The Gibbs minimum of an equimolar volatilisation reaction

A solid M reacts with a gas A to form a volatile product B:

M(s) + A(g) → B(g).

The reaction is called equimolar because each mole of gas consumed is replaced by one mole of gas. The problems below find how much solid it removes in a closed vessel and how far the Gibbs energy falls, and then apply the answers to a model of WO₃ in water vapour. At each "Predict", settle on an answer before reading on.

Premises and conventions

(a) The system is closed, is held at a uniform temperature T and pressure p, and does no work other than expansion work. By the second law its Gibbs energy G cannot rise, and equilibrium is the state of lowest G.

(b) The gas is an ideal mixture, and no other reaction takes place. A species of mole fraction y has the chemical potential μ = μ° + RT ln(yp/p°), where R is the gas constant and p° = 100 kPa is the standard pressure.

(c) The solid is a pure phase. Its chemical potential is taken as the standard value μ°(M), independent of pressure and of the amount left. Surface and interface energies are left out.

(d) Unless a problem says otherwise, the vessel starts with n moles of pure A and N moles of solid, with N > n so that the solid cannot run out.

The standard reaction Gibbs energy and the equilibrium constant are defined by

ΔG° = μ°(B) − μ°(A) − μ°(M),  K = exp(−ΔG°/RT).

We take ΔG° to be finite, so K > 0. A reaction is called uphill when ΔG° > 0, that is, when K < 1. The quantities ΔG°, ΔH° and ΔS° are per mole of reaction. Without the degree sign, ΔG and ΔH are changes of the whole system, final state minus initial state.

Problem 1. The Gibbs energy along the reaction

Let x be the fraction of A that has been converted. Find ΔG(x) = G(x) − G(0). Then find what changes if an inert gas is added.

Solution. At the fraction x the vessel holds N − nx moles of solid, n(1 − x) moles of A and nx moles of B. The gas totals n moles at every x. Its mole fractions are therefore 1 − x and x, and its volume V = nRT/p stays constant.

Predict: will the pressure appear in ΔG?

The Gibbs energy is the sum of amount times chemical potential over the three species:

G(x) = (N − nx)μ°(M) + n(1 − x)[μ°(A) + RT ln((1 − x)p/p°)] + nx[μ°(B) + RT ln(xp/p°)].

Since x ln x tends to zero as x → 0, the starting value is

G(0) = Nμ°(M) + n[μ°(A) + RT ln(p/p°)].

In G(x) the factor RT ln(p/p°) is multiplied by n(1 − x) + nx = n, as it is in G(0), so the pressure cancels in the difference. The standard potentials combine into nxΔG°, which leaves

ΔG(x) = nxΔG° + nRT[x ln x + (1 − x) ln(1 − x)].  (1)

We call the first term the standard term and the second the mixing term. The mixing term is negative for 0 < x < 1, because both logarithms are negative there. With ΔG° = −RT ln K and g = ΔG/(nRT), equation (1) becomes

g(x) = −x ln K + x ln x + (1 − x) ln(1 − x).  (2)

An added inert gas keeps a constant partial pressure during the reaction, so its own contribution to G does not change. In the terms for A and B, the pressure p is replaced by the constant sum of their partial pressures, which cancels as p did. Equations (1) and (2) therefore still hold, with n counting A and B together.

Problem 2. Can an uphill reaction start?

Find the slope and curvature of g, and decide whether G can fall when K < 1.

Solution. The end values are g(0) = 0 and g(1) = −ln K. For an uphill reaction, complete conversion would therefore raise G by nΔG°.

Predict: does a higher end point mean that the first small step is uphill too?

Differentiating (2) gives −ln K + (ln x + 1) − (ln(1 − x) + 1), so

g′(x) = ln[x/(1 − x)] − ln K.  (3)

As x → 0 the first term tends to −∞, while the second stays finite. The initial slope is thus negative for every K > 0. The same conclusion follows from regrouping (2) as

g(x) = x ln(x/K) + (1 − x) ln(1 − x).

For an uphill reaction and 0 < x < K, both terms are negative. Such a partly converted state lies below the starting state, however large the finite ΔG° may be.

A second differentiation gives

g″(x) = 1/x + 1/(1 − x) = 1/[x(1 − x)] > 0.  (4)

The slope rises steadily from −∞ at x = 0 to +∞ at x = 1 and crosses zero once. Hence g has a single minimum, and it lies strictly between no conversion and complete conversion.

Problem 3. Where is the minimum?

Find the equilibrium fraction xₑ and the amount of solid removed.

Solution. Setting the slope (3) to zero gives

xₑ/(1 − xₑ) = K.

The left side is the ratio of the partial pressures of B and A, so this is the law of mass action for the reaction.

Predict: is the converted fraction equal to K? Try your answer on a reaction with K > 1.

A fraction cannot exceed 1, and K fixes the ratio of product to remaining reactant. Solving xₑ = K(1 − xₑ) gives

xₑ = K/(1 + K),  1 − xₑ = 1/(1 + K).  (5)

Each mole of B takes one mole of M with it, so the amount of solid removed is nxₑ = nK/(1 + K). It is proportional to the amount of gas supplied and contains neither N nor the area of the solid.

The system starts at x = 0 and cannot move beyond xₑ, because G would then have to rise. If the exposure is stopped before equilibrium, nxₑ is therefore an upper limit on the amount removed, whatever the reaction rate.

Problem 4. How deep is the minimum?

Evaluate ΔGₘᵢₙ = ΔG(xₑ), and confirm the result from the chemical potentials.

Solution. Collect the terms of (2) that are proportional to x:

g(x) = x{ln[x/(1 − x)] − ln K} + ln(1 − x) = x g′(x) + ln(1 − x).

Predict: which part of this expression survives at the minimum?

The slope vanishes there, so g(xₑ) = ln(1 − xₑ). With (5),

ΔGₘᵢₙ = −nRT ln(1 + K).  (6)

Because K > 0, this change is negative for uphill and downhill reactions alike. No expansion in K was made, so (5) and (6) hold for every K under premises (a) to (d).

The converted fraction x runs from no conversion to complete conversion in the plot, which shows g(x) from (2) for an uphill reaction with ΔG°/RT = 2, for ΔG° = 0 and for a downhill reaction with ΔG°/RT = −2. All three curves first fall below zero and then rise from a minimum, marked at the position and depth given by (5) and (6). Even the uphill curve dips to g = −0.127 at xₑ = 0.119 before it climbs above its starting value.

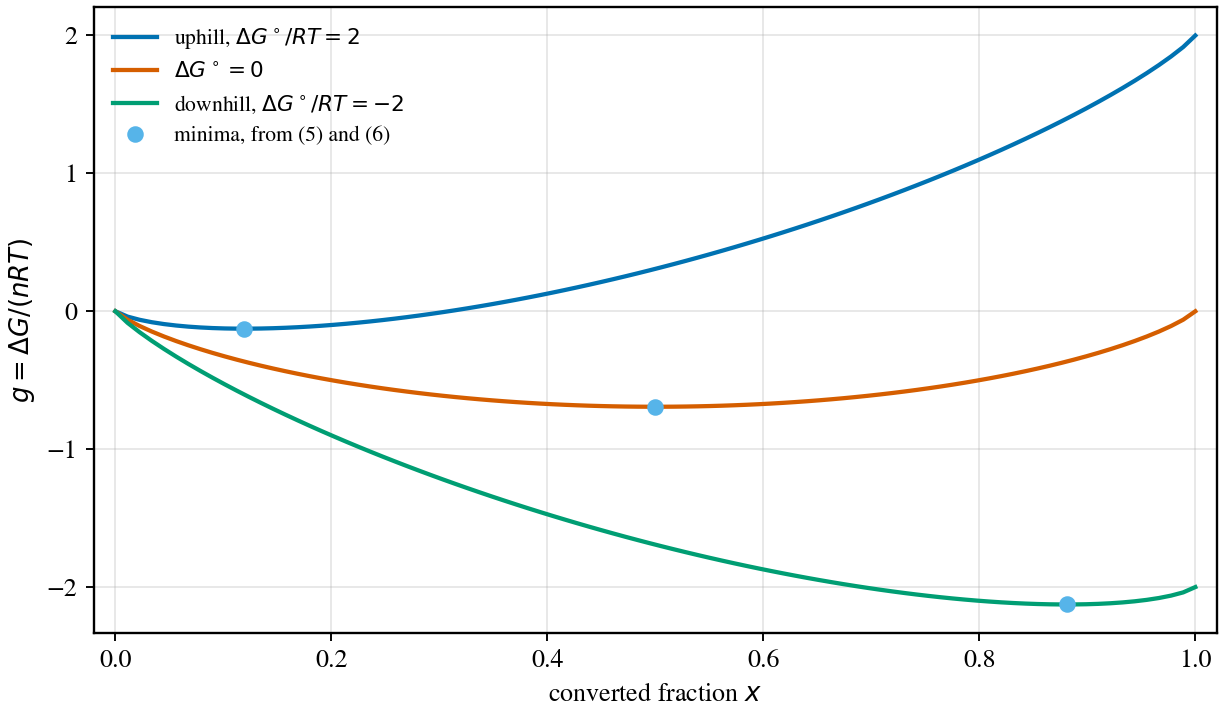

For the second route, write the equilibrium condition as μ(B) = μ(A) + μ(M) and insert it into

G = (N − nxₑ)μ(M) + n(1 − xₑ)μ(A) + nxₑμ(B).

The terms with the factor xₑ cancel and leave G = Nμ(M) + nμ(A). The starting state has the same form, and μ(M) is the same in both states. Thus ΔGₘᵢₙ is n times the change in μ(A). The partial pressure of A has dropped from p to p/(1 + K), so μ(A) has changed by −RT ln(1 + K), which gives (6) again.

Problem 5. Strongly uphill and strongly downhill reactions

Find the behaviour of (5) and (6) for small and large K. For small K, find the fall in G per mole of solid removed.

Solution. Write ln(1 + K) as the integral of 1/(1 + z) from z = 0 to z = K. Inside that interval the integrand lies between 1/(1 + K) and 1, so

K/(1 + K) < ln(1 + K) < K.  (7)

The ratio of the two bounds tends to 1 as K → 0. In that limit xₑ ≈ K and ΔGₘᵢₙ ≈ −nRTK, and both vanish as exp(−ΔG°/RT).

Predict: does the fall in G per mole removed also vanish as the reaction becomes more uphill?

Divide (7) by xₑ = K/(1 + K), multiply by RT and use (6):

RT < −ΔGₘᵢₙ/(nxₑ) < (1 + K)RT.  (8)

The fall per mole removed tends to RT. For a strongly uphill reaction the standard term costs ΔG° per mole removed, and the mixing term returns that cost plus about RT.

For large K, use ln(1 + K) = ln K + ln(1 + 1/K) to write

ΔGₘᵢₙ = nΔG° − nRT ln(1 + 1/K).

As K → ∞ the last term vanishes and xₑ tends to 1, so the result approaches that of complete conversion. Between the limits, K = 1 gives xₑ = 1/2 and a fall of nRT ln 2, all of it from mixing. Equations (5) and (6) give the following values.

ΔG°/RT | K | xₑ | −ΔGₘᵢₙ/(nRT)
4 | 0.0183 | 0.0180 | 0.0181
2 | 0.135 | 0.119 | 0.127
0 | 1 | 1/2 | 0.693
−2 | 7.39 | 0.881 | 2.13
−4 | 54.6 | 0.982 | 4.02

Problem 6. Relaxing the starting conditions

Find the outcome (i) when pure A meets a limited amount of solid, and (ii) when the solid is in excess but the n moles of starting gas already contain B at a mole fraction y, with 0 < y < 1.

Solution. (i) The conversion cannot exceed N/n. If N ≥ nxₑ, the minimum is within reach, and (5) and (6) stand. This condition is what "excess solid" requires, and it is weaker than N > n. If N < nxₑ, the slope (3) is negative over the whole accessible range. The solid then disappears, the reaction stops at x = N/n, and G changes by nRT g(N/n).

(ii) The starting gas has the composition that pure A would have reached after a conversion y. The system therefore moves on the same curve g, starting from y in place of 0. It ends at the same mole fraction xₑ.

Predict: can the solid now gain material?

The amount of solid removed is

n(xₑ − y) = n[K(1 − y) − y]/(1 + K).  (9)

The solid is etched for y < xₑ, is unchanged for y = xₑ, and grows for y > xₑ. The change in G is nRT[g(xₑ) − g(y)]. Inserting g(xₑ) = ln(1 − xₑ) and ln K = ln xₑ − ln(1 − xₑ) gives

ΔGₘᵢₙ = −nRT{y ln(y/xₑ) + (1 − y) ln[(1 − y)/(1 − xₑ)]}.  (10)

By Problem 2 the minimum of g is unique, so (10) is negative for both etching and growth. It reduces to (6) as y → 0. The conclusion that an uphill reaction etches a little thus depends on the starting gas: its product fraction must be below K/(1 + K).

Problem 7. Temperature and heat

Take the standard reaction enthalpy ΔH° and entropy ΔS° to be independent of temperature. Find how xₑ varies with T and how much heat the system absorbs on going from pure A to equilibrium.

Solution. From ΔG° = ΔH° − TΔS° we have

ln K = −ΔH°/(RT) + ΔS°/R,  d(ln K)/dT = ΔH°/(RT²).

Predict: is it the sign of ΔG° or the sign of ΔH° that decides whether heating increases the conversion?

Equation (5) gives dxₑ/d(ln K) = K/(1 + K)² = xₑ(1 − xₑ). By the chain rule,

dxₑ/dT = xₑ(1 − xₑ)ΔH°/(RT²).  (11)

The sign of ΔH° decides: heating increases the conversion of an endothermic reaction.

At constant pressure the heat absorbed equals ΔH. The Gibbs–Helmholtz relation, applied to (6), gives

ΔH = −T² d(ΔGₘᵢₙ/T)/dT = nRT² [K/(1 + K)] d(ln K)/dT = nxₑΔH°.  (12)

This is the amount converted times the standard enthalpy. The mixing term adds no heat, so it lowers G through entropy alone.

Problem 8. WO₃ in water vapour

Apply the results to

WO₃(s) + H₂O(g) → WO₂(OH)₂(g)

at T = 1300 K. Treat it as a model system that obeys premises (a) to (c), with assumed, temperature-independent values ΔH° = 170 kJ/mol and ΔS° = 70 J/(mol K), and an assumed molar volume of the solid v = 30 cm³/mol. All the numbers that follow belong to this model and are not measured properties of tungsten oxide.

A film of thickness 50 nm and area a = 100 cm² lies on an inert support. It is exposed to V = 1000 cm³ of pure water vapour at p = 10 kPa. Find the converted fraction, the fall in G and the heat absorbed.

Solution. Each side of the reaction has one W, four O and two H atoms, and each has one gas molecule. The reaction is therefore equimolar, with M = WO₃, A = H₂O and B = WO₂(OH)₂. Its standard Gibbs energy is

ΔG° = ΔH° − TΔS° = 79 kJ/mol.

With RT = 10.81 kJ/mol, this gives ΔG°/RT = 7.309, so the reaction is uphill.

Predict: which is largest, K, xₑ or ln(1 + K)? Use (7).

The three values are

K = 6.696 × 10⁻⁴,
ln(1 + K) = 6.694 × 10⁻⁴,
xₑ = K/(1 + K) = 6.691 × 10⁻⁴,

in the descending order that (7) requires.

The vessel holds n = pV/(RT) = 9.25 × 10⁻⁴ mol of gas, and equilibrium calls for the removal of nxₑ = 6.19 × 10⁻⁷ mol of oxide. The film contains its volume divided by v, which is N = 1.67 × 10⁻⁵ mol. Although N is less than n, it exceeds nxₑ, so the solid is in excess in the sense of Problem 6.

Since nRT = pV = 10 J, equation (6) gives

ΔGₘᵢₙ = −pV ln(1 + K) = -6.69 mJ.

In (1) this is the sum of a standard term of +48.91 mJ and a mixing term of -55.60 mJ. The fall per mole of oxide removed is 10.8 kJ/mol, close to RT as (8) demands. By (12) the system absorbs 105 mJ of heat.

Predict: would G still lie below its starting value if three times as much oxide were removed?

Equation (1) gives these values on either side of the minimum.

x | ΔG in mJ
xₑ/2 | -5.67
xₑ | -6.69
2xₑ | -4.11
3xₑ | 1.99

At 3xₑ the standard term outweighs the mixing term, and G lies above its starting value.

Problem 9. Etching the film

For the model of Problem 8, find (i) the thickness removed by one fill of water vapour and the number of fills that clear the film, (ii) the effect of the pressure dependence of the solid's chemical potential, which premise (c) leaves out, and (iii) what happens if the equilibrated gas is taken off the film and brought, at the same pressure, to equilibrium with solid WO₃ at 1200 K.

Solution. (i) Suppose that the film recedes uniformly. The volume removed is vnxₑ, so the thickness removed is

d = (vpV/(aRT)) K/(1 + K) = 1.86 nm.  (13)

Predict: which would remove more oxide, waiting longer after equilibrium is reached or starting with twice the water pressure in the same volume?

Waiting removes nothing further, because G is already at its minimum. Doubling the pressure leaves xₑ unchanged but doubles n, and so doubles d.

Now let each equilibrated fill be withdrawn without further reaction and replaced by pure water vapour. Each fill removes the same d while the solid is in excess. The film thickness is 26.9 times d, so 27 fills clear it. The last fill ends when the solid runs out, as in case (i) of Problem 6.

(ii) For an incompressible solid, μ(M) = μ°(M) + v(p − p°). This adds −nxv(p − p°) to (1), so every step up to (6) carries over with K replaced by

K exp[v(p − p°)/(RT)].

The extra factor is 0.99975 here. It changes xₑ, d and ΔGₘᵢₙ by less than one part in 10³.

(iii) The gas arrives with a product fraction y = 6.69 × 10⁻⁴.

Predict: does this gas etch the cooler oxide or deposit on it?

Since ΔH° > 0, equation (11) shows that the equilibrium fraction is lower at the lower temperature. At 1200 K, equation (5) gives xₑ = 1.81 × 10⁻⁴. The incoming y exceeds this value, so by (9) the solid grows. The share of the arriving WO₂(OH)₂ that turns back into oxide and water is 1 − xₑ/y = 73.0 %.

In this model, then, while the solid is in excess, each fill of pure water vapour at 1300 K removes 1.86 nm of oxide and lowers G by 6.69 mJ, although ΔG° is positive. More than half of the removed oxide is deposited again if that gas equilibrates with the solid at 1200 K.